# Two-order phase-grating focus monitor: limits and scaling

## Premises and signs

I take two coherent plane waves in a uniform, lossless medium of index $n$. The zero order travels along $+z$. One first order is tilted by $\theta$ towards $+x$, with $0<\theta<\pi/2$. Their amplitude ratio is $a>0$, and no other order reaches the image. Here $\lambda$ is the vacuum wavelength, $p$ is the fringe period at the wafer, and $z$ is the displacement of the image plane along $+z$ from the reference focus. I put $x=0$ on a bright fringe at $z=0$.

With $k=2\pi n/\lambda$ and exposure proportional to $|\mathbf E|^2$,

$$I\propto 1+a^2+2a\gamma\cos\!\left[kx\sin\theta-kz(1-\cos\theta)\right].$$

The polarisation overlap $\gamma$ is 1 for fields normal to the plane of the two beams and $\cos\theta$ for fields in that plane. Both values are positive, so polarisation leaves the bright-fringe positions alone.

The period requires $\sin\theta=\lambda/(np)$. Holding the cosine's argument at zero gives

$$\Delta x=z\,\frac{1-\cos\theta}{\sin\theta}=z\tan\frac{\theta}{2}.$$

A positive $z$ therefore moves the fringes towards the side to which the first order is tilted.

## Which groups survive

My candidate variables are $\Delta x,z,p,\lambda,n,a,\gamma$, the mean dose $E$ and a resist threshold $H_t$. Dimensional analysis alone allows

$$\frac{\Delta x}{z}=F\!\left(\frac{\lambda}{p},\frac{z}{p},n,a,\gamma,\frac{E}{H_t}\right).$$

The wave solution reduces this to one group, $s=\lambda/(np)$:

$$S(s)\equiv\frac{\Delta x}{z}=\frac{1-\sqrt{1-s^2}}{s},\qquad 0<s<1.$$

Differentiating gives a local exponent:

$$m=\frac{d\ln S}{d\ln s}=\frac{1}{\sqrt{1-s^2}}=\sec\theta.$$

Thus $S$ scales locally as $\lambda^{m}p^{-m}n^{-m}$, each parameter being varied with the other two fixed.

## Wavelength, pitch and index

**Small $s$: short wavelength, large pitch or large index.** I expand the square root as $1-s^2/2-s^4/8+\dots$ and find

$$S=\frac{s}{2}+\frac{s^3}{8}+O(s^5),\qquad
\Delta x\simeq\frac{z\lambda}{2np}\left(1+\frac{\lambda^2}{4n^2p^2}\right).$$

The leading term falls short of the full result by the fraction $\sin^2(\theta/2)$, because $(s/2)/S=(1+\cos\theta)/2$.

**Near cutoff: $s\to1$ from below.** I set $u=\sqrt{2(1-s)}$. Then $\sqrt{1-s^2}=u\sqrt{1-u^2/4}$, and

$$S=1-u+\frac{u^2}{2}+O(u^3).$$

The response tends to one unit of lateral shift per unit of defocus, while $m$ diverges as $1/u$. A small pitch error then causes a large relative error in the calibration.

**Crossover.** I define it as the intersection of the leading forms $s/2$ and $1-u$. With $d=1-s$, equality gives $d^2-6d+1=0$. The root below 1 is $d=3-2\sqrt2$, hence

$$s_*=2(\sqrt2-1),\qquad p_*=\frac{(\sqrt2+1)\lambda}{2n}.$$

Both leading forms run below the full response between the two limits, and they meet at $s_*$, where each gives 0.414 against the full $S$ = 0.531. The plot shows $S$, $s/2$ and $1-u$ against $s$ alone; no other parameter has to be fixed.

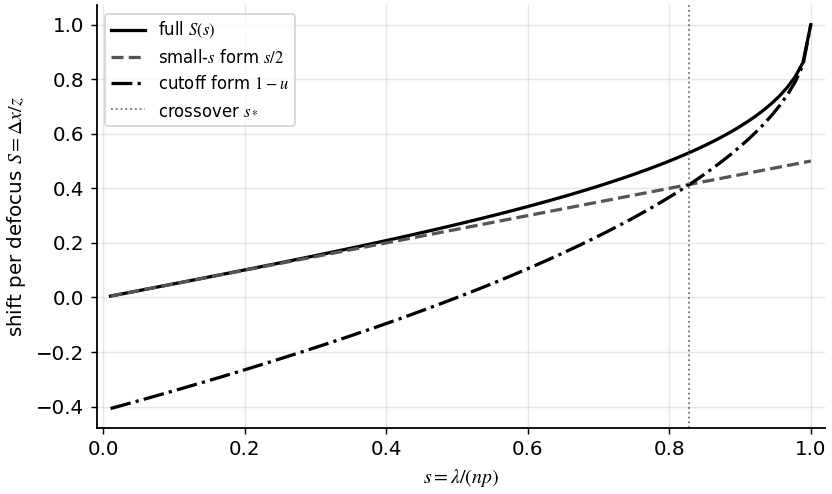

## Defocus

The shift is linear in $z$ at every defocus within the plane-wave premises. What changes at large $|z|$ is the reading: identical fringes give $\Delta x$ modulo $p$. The pattern repeats after

$$L=\frac{p}{S}=\frac{\lambda}{n(1-\cos\theta)}.$$

A nearest-fringe reading is unique for $|z|<L/2$, which is the crossover from small to large defocus. The two limits are

$$L=\frac{2np^2}{\lambda}-\frac{\lambda}{2n}+O(s^2\lambda/n)\quad(s\to0),\qquad
L=\frac{\lambda}{n}\left[1+u+O(u^2)\right]\quad(s\to1).$$

A larger pitch thus buys range at the cost of sensitivity, since $LS=p$.

## Amplitude ratio and dose

The fringe visibility is $V=2a\gamma/(1+a^2)$. For small $a$ it is $2a\gamma(1-a^2+\dots)$; for large $a$ it is $(2\gamma/a)(1-a^{-2}+\dots)$. The substitution $a\to1/a$ leaves $V$ unchanged, and the crossover $a=1$ is its maximum, $V=\gamma$. None of this enters $S$.

For dose I use a threshold resist that responds where $E(1+V\cos\psi)>H_t$, with $0<V<1$ and $\psi$ the fringe phase. The width of the responding line is

$$w=\frac{p}{\pi}\arccos\!\left(\frac{H_t/E-1}{V}\right),\qquad
\frac{1}{1+V}<\frac{E}{H_t}<\frac{1}{1-V}.$$

The edges lie symmetrically about $\psi=0$. **The line centre is therefore independent of dose throughout this window, although each edge moves.**

- **Low-dose end.** For $E=H_t(1+\eta)/(1+V)$ with $\eta\to0^+$, the line opens as $w\simeq(p/\pi)\sqrt{2\eta(1+V)/V}$.
- **High-dose end.** For $E=H_t(1-\eta)/(1-V)$ with $\eta\to0^+$, the remaining gap closes as $p-w\simeq(p/\pi)\sqrt{2\eta(1-V)/V}$.
- **Middle.** At $E=H_t$ line and gap are equal. For $E=H_t(1+\delta)$,

$$w=\frac p2+\frac{p}{\pi V}(\delta-\delta^2)+O(\delta^3).$$

If I read one edge instead of the centre, half the width change masquerades as a shift. To first order in $\delta$, the false defocus has magnitude

$$z_D=\frac{|\delta|\,p}{2\pi VS}=\frac{|\delta|L}{2\pi V}.$$

This is the dose-focus crossover for a single edge: below $|z|=z_D$ the dose term is the larger one. Averaging the two edges removes it.

## Numbers for the air exposure

I use $\lambda$ = 193 nm, $p$ = 300 nm and an assumed air index $n$ = 1. These give $s$ = 0.643, $\theta$ = 40.0° and $S$ = 0.364. A defocus of 50 nm shifts the fringes by 18.2 nm; the leading small-$s$ term gives 16.1 nm.

The crossover is at $s_*$ = 0.828, or $p_*$ = 233 nm, so this grating lies on the small-$s$ side. Its local exponent is $m$ = 1.31. The repeat distance is $L$ = 823 nm, and the unique range is ±412 nm.

Two further pitches, at the same wavelength and index, show both regimes:

| $p$ (nm) | $s$ | $S$ | $s/2+s^3/8$ | $1-u+u^2/2$ |
|---|---|---|---|---|
| 200 | 0.965 | 0.765 | 0.595 | 0.770 |
| 300 | 0.643 | 0.364 | 0.355 | 0.512 |
| 600 | 0.322 | 0.165 | 0.165 | 0.514 |

The cutoff expansion is closer in the first row, and the small-$s$ expansion is closer in the other two.

To isolate the index, I keep $\lambda$ and $p$ and fill the image space with a model medium of assumed index 1.5. The response falls to $S$ = 0.225.

For dose I take an assumed amplitude ratio $a$ = 0.5. The visibility is 0.800 for fields normal to the beam plane and 0.612 for fields in it. With the former, the threshold model prints lines for $E/H_t$ between 0.556 and 5. A relative dose change $\delta$ = 0.05 about $E=H_t$ moves one edge by 2.98 nm to first order, equivalent to a false defocus of 8.19 nm. The centre still reports the shift $z\tan(\theta/2)$.